# Temperature slope of the fixed charge at a growing Si–SiO₂ interface

## Problem

Three Si(111) wafers are oxidised in dry oxygen to the same thickness $X$ = 10 nm, at 900 °C, 1000 °C and 1100 °C. The corresponding absolute temperatures are $T_1$, $T_2$ and $T_3$. The fixed charge is described by a model with five premises.

1. Growth starts from bare silicon and stays in the linear regime. The thickness at time $t$ is $x=vt$, with a growth velocity $v$ that is constant during a run.
2. New oxide forms at the interface and contains $g$ defects per unit volume, each of charge $+q$, where $q$ is the elementary charge. The number $g$ is independent of temperature and of $v$. A defect stays in the layer of oxide in which it formed.
3. Each charged defect relaxes irreversibly to a neutral state at a rate $k_r$, independently of the others and of its depth.
4. Both rates follow Arrhenius laws with constant prefactors and constant activation energies, $v=v_0e^{-E_v/k_BT}$ and $k_r=k_0e^{-E_r/k_BT}$, where $k_B$ is Boltzmann's constant.
5. Each run ends with a quench that freezes the number of charged defects.

The number of charged defects per unit area is $N$, and its steady value during growth is $N_f$. The following values are assumed parameters, so every numerical result belongs to the model and is no measured property of oxidised silicon.

| Assumed parameter | Value |
|---|---|
| Growth velocity $v_1$ at $T_1$ | 0.004 nm/s |
| Activation energy of growth, $E_v$ | 2.0 eV |
| Activation energy of relaxation, $E_r$ | 3.0 eV |
| Defects per volume of new oxide, $g$ | 4 × 10¹⁸ cm⁻³ |
| Steady density $N_1$ at $T_1$ | 4 × 10¹¹ cm⁻² |
| Relative permittivity of the oxide, $\varepsilon_{ox}/\varepsilon_0$ | 3.9 |

**Find the density of fixed charges in the two hotter oxides, and decide whether it rises or falls with the oxidation temperature.**

It is convenient to refer both rates to $T_1$ through

$$b(T)=\frac{1}{k_B}\left(\frac{1}{T_1}-\frac{1}{T}\right),\qquad \frac{db}{dT}=\frac{1}{k_BT^2}.$$

With $k_1$ the relaxation rate at $T_1$, premise 4 becomes

$$v=v_1e^{E_vb},\qquad k_r=k_1e^{E_rb}. \tag{1}$$

The variable $b$ is zero at $T_1$, and it equals 0.777 eV⁻¹ at $T_2$ and 1.44 eV⁻¹ at $T_3$.

## A wrong attempt

**This attempt is wrong, and its answer is to be rejected.**

**Line A.** In a time $dt$ the oxide gains a thickness $v\,dt$, so defects form at the rate $gv$ per unit area.

**Line B.** Faster growth makes more defects per second and must therefore leave more charge. The density is proportional to the generation rate,

$$N_w=gv\,\tau ,$$

with one constant $\tau$ for all temperatures. The subscript $w$ marks the wrong result.

**Line C.** The constant is fixed by the known density at $T_1$, which gives $\tau=N_1/(gv_1)$ = 250 s.

**Line D.** Inserting the growth law from (1) gives

$$N_w=N_1e^{E_vb},\qquad \frac{d\ln N_w}{dT}=\frac{E_v}{k_BT^2}>0 .$$

**Wrong answer.** The oxides hold 1.89 × 10¹² cm⁻² at 1000 °C and 7.14 × 10¹² cm⁻² at 1100 °C. The fixed charge rises by a factor of 17.8 across the range.

## The symptom

The answer can be checked by counting defects, without solving any rate equation. A run lasts $t_g=X/v$, so the total number of defects created per unit area is

$$gv\,t_g=gX .$$

The velocity cancels: a faster run makes more defects per second for proportionally fewer seconds. Relaxation removes charged defects and adds none, so every run must obey

$$N\le gX . \tag{2}$$

For all three wafers $gX$ = 4.00 × 10¹² cm⁻². The attempt's density at 1100 °C is 1.78 times this bound. **It assigns to the oxide more charged defects than were ever created in it.**

The same contradiction appears in the times. The hottest run lasts 140 s, yet line B credits it with the defects generated during $\tau$ = 250 s. The bound is broken as soon as $v\tau>X$, that is, above the temperature $T_c$ given by

$$\frac{1}{T_c}=\frac{1}{T_1}-\frac{k_B}{E_v}\ln\frac{X}{v_1\tau},$$

which corresponds to 1055 °C.

The data carry a second warning. The density $N_1$ is a fraction 0.100 of $gX$, so most of the defects made in the coolest run have relaxed before it ends. Relaxation thus controls the reference value itself, but its activation energy $E_r$ appears nowhere in the wrong answer.

## The faulty line

**Line B is at fault.** Line A follows from premise 2, and lines C and D follow correctly from line B.

A rate per unit area becomes a density when it is multiplied by a time, and line B takes that time to be independent of temperature. Neither of the two times in the problem has this property.

- If $\tau$ is the duration of the run, then $\tau=X/v$ and the product is $gX$. This describes an oxide without relaxation, and the density at fixed thickness has no temperature slope.
- If $\tau$ is the mean lifetime of a charged defect, then $\tau=1/k_r$. By (1) this time shortens as $e^{-E_rb}$ when the temperature rises.

Holding the lifetime constant amounts to setting $E_r=0$, against the data. The mended line B is a balance between generation and loss.

## Mended derivation

### Balance and steady density

By premise 3, defects are lost at the rate $k_rN$ per unit area. Together with line A this gives

$$\frac{dN}{dt}=gv-k_rN,\qquad N(0)=0 . \tag{3}$$

The defects created in an interval $dt'$ at time $t'$ number $gv\,dt'$ per unit area, and a fraction $e^{-k_r(t-t')}$ of them is still charged at time $t$. Summing over the run solves (3):

$$N(t)=\int_0^t gv\,e^{-k_r(t-t')}\,dt'=\frac{gv}{k_r}\left(1-e^{-k_rt}\right). \tag{4}$$

For $k_rt\to\infty$ this tends to the steady density

$$\boxed{N_f=\frac{gv}{k_r}} \tag{5}$$

The reference value now fixes a relaxation rate, $k_1=gv_1/N_1$ = 0.00400 s⁻¹. The constant of line C is therefore the lifetime at $T_1$. At $T_3$ the lifetime has dropped to 3.32 s.

### Temperature slope

Inserting both laws of (1) into (5) gives

$$N_f=N_1e^{(E_v-E_r)b},\qquad \boxed{\frac{d\ln N_f}{dT}=\frac{E_v-E_r}{k_BT^2}} \tag{6}$$

Since $k_BT^2$ is positive, the slope has the sign of $E_v-E_r$. Under premises 1 to 5, **the steady density falls with temperature if and only if $E_r>E_v$.** It is constant for $E_r=E_v$ and rises for $E_r<E_v$.

The assumed energies satisfy $E_r>E_v$. From $T_1$ to $T_3$ generation speeds up by a factor of 17.8, while relaxation speeds up by a factor of 75.4. The steady density is multiplied by their quotient, 0.237.

### Finite thickness

Define the relaxation length $\ell=v/k_r$, the thickness grown during one lifetime, and let $u=k_rt_g=X/\ell$. At the end of a run, (4) reads

$$N=g\ell\left(1-e^{-u}\right)=gX\,\frac{1-e^{-u}}{u}. \tag{7}$$

Because $1-e^{-u}<u$ for $u>0$, this result obeys the bound (2) at every temperature, and the symptom is gone.

By (7), the density falls short of $N_f=g\ell$ by the fraction $e^{-u}$. The smallest $u$ of the three runs is 10, at $T_1$, where this fraction is 4.54 × 10⁻⁵. The steady formula (5) therefore gives the density in all three oxides to that relative accuracy or better.

The sign rule also holds before the steady state is reached, provided that oxides of equal thickness are compared. At fixed $X$ we have $d\ln\ell/dT=(E_v-E_r)/k_BT^2$ and $d\ln u=-d\ln\ell$. Differentiating the logarithm of (7) gives

$$\left(\frac{\partial\ln N}{\partial T}\right)_X=\frac{E_v-E_r}{k_BT^2}\,\varphi(u),\qquad \varphi(u)=1-\frac{u}{e^u-1}. \tag{8}$$

The quotient $(e^u-1)/u=1+u/2+u^2/6+\dots$ increases from 1 without bound, so $\varphi$ increases from 0 to 1. A finite thickness reduces the magnitude of the logarithmic slope and leaves its sign unchanged.

### Equal times instead of equal thicknesses

If the runs have the same duration $t$, then $u=k_rt$ varies with temperature through $k_r$ alone. Differentiating the logarithm of (4) gives

$$\left(\frac{\partial\ln N}{\partial T}\right)_t=\frac{E_v-E_r\,\varphi(u)}{k_BT^2}. \tag{9}$$

For $u\to\infty$ this reproduces (6). For $u\to0$ it gives $E_v/k_BT^2$, the slope of line D. In this limit (4) reduces to $N=gvt$, so among runs of equal duration that are short compared with the lifetime, the hotter oxide holds more charge because it is thicker.

With the assumed energies, the slope (9) changes sign at $\varphi(u)=E_v/E_r$, or $u$ = 1.90. At $T_1$ this point is passed after 476 s, at a thickness of 1.90 nm. All three runs of the problem lie beyond this value of $u$, so the local slope is negative in each of them under either way of comparing.

## Size of the error

Dividing the result of line D by (6) gives

$$\frac{N_w}{N_f}=e^{E_rb}=\frac{k_r(T)}{k_1}. \tag{10}$$

The error factor is the omitted increase of the relaxation rate, and it is independent of $g$ and $E_v$. It equals 1 at $T_1$ because the attempt was calibrated there, so agreement at that temperature is no test of line B.

| Quantity | 900 °C | 1000 °C | 1100 °C |
|---|---|---|---|
| $v$ (nm/s) | 0.004 | 0.0189 | 0.0714 |
| $k_r$ (s⁻¹) | 0.00400 | 0.0411 | 0.301 |
| $\ell$ (nm) | 1 | 0.460 | 0.237 |
| $u=X/\ell$ | 10 | 21.7 | 42.2 |
| Wrong $N_w$ (cm⁻²) | 4 × 10¹¹ | 1.89 × 10¹² | 7.14 × 10¹² |
| Correct $N_f$ (cm⁻²) | 4 × 10¹¹ | 1.84 × 10¹¹ | 9.47 × 10¹⁰ |
| $N_w/N_f$ | 1 | 10.3 | 75.4 |

At 1000 °C the attempt gives a logarithmic slope of +0.0143 K⁻¹, whereas (6) gives −0.00716 K⁻¹. The wrong density at this temperature satisfies the bound (2) and is still too large by a factor of 10.3, so passing the counting check does not prove an answer right.

The oxidation temperature is varied continuously in the plot of $N_w$ and $N_f$, with $E_v$ = 2.0 eV, $E_r$ = 3.0 eV and $N_1$ = 4 × 10¹¹ cm⁻² held fixed. The two curves cross at the calibration point, 900 °C, with slopes of opposite sign. The wrong density is too large at every higher temperature, but it exceeds the bound $gX$ for $X$ = 10 nm only above 1055 °C.

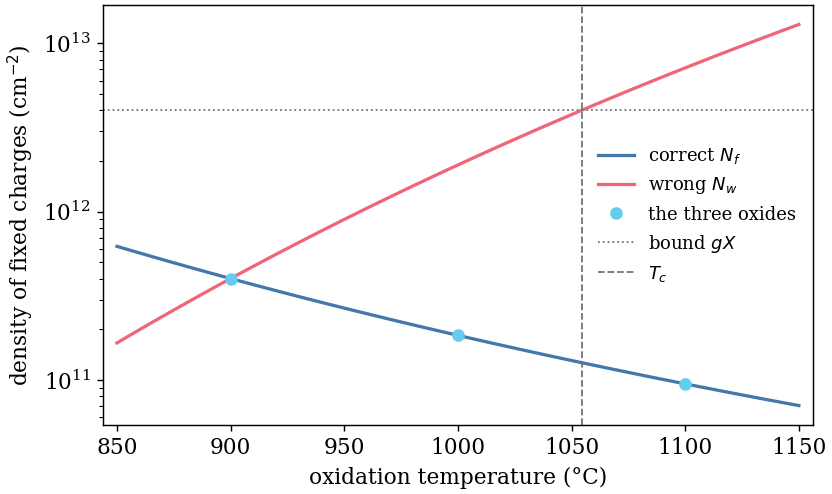

The error carries over to the flat-band voltage of a capacitor made from the oxide. A layer at distance $z$ from the interface formed a time $z/v$ before the quench, so its charged defects have the volume density $ge^{-z/\ell}$. At flat band the field in the silicon vanishes, and the countercharge lies on the gate, a distance $X-z$ from the layer. Gauss's law then gives the shift of the gate voltage relative to a charge-free oxide:

$$\Delta V_{FB}=-\frac{q}{\varepsilon_{ox}}\int_0^X ge^{-z/\ell}(X-z)\,dz=-\frac{qN_f}{\varepsilon_{ox}}\left[X-\ell\left(1-e^{-u}\right)\right]. \tag{11}$$

The shift is −0.167 V for the coolest oxide and −0.0429 V for the hottest. The attempt's density for the hottest oxide, placed as a sheet at the interface, would give $-qN_wX/\varepsilon_{ox}$ = −3.31 V.

**Correct answer.** In this model the fixed charge falls with oxidation temperature, because $E_r>E_v$. The densities are 1.84 × 10¹¹ cm⁻² at 1000 °C and 9.47 × 10¹⁰ cm⁻² at 1100 °C. Across the range the density drops by a factor of 4.22; the attempt has the wrong sign of the slope and overestimates the final density by a factor of 75.4.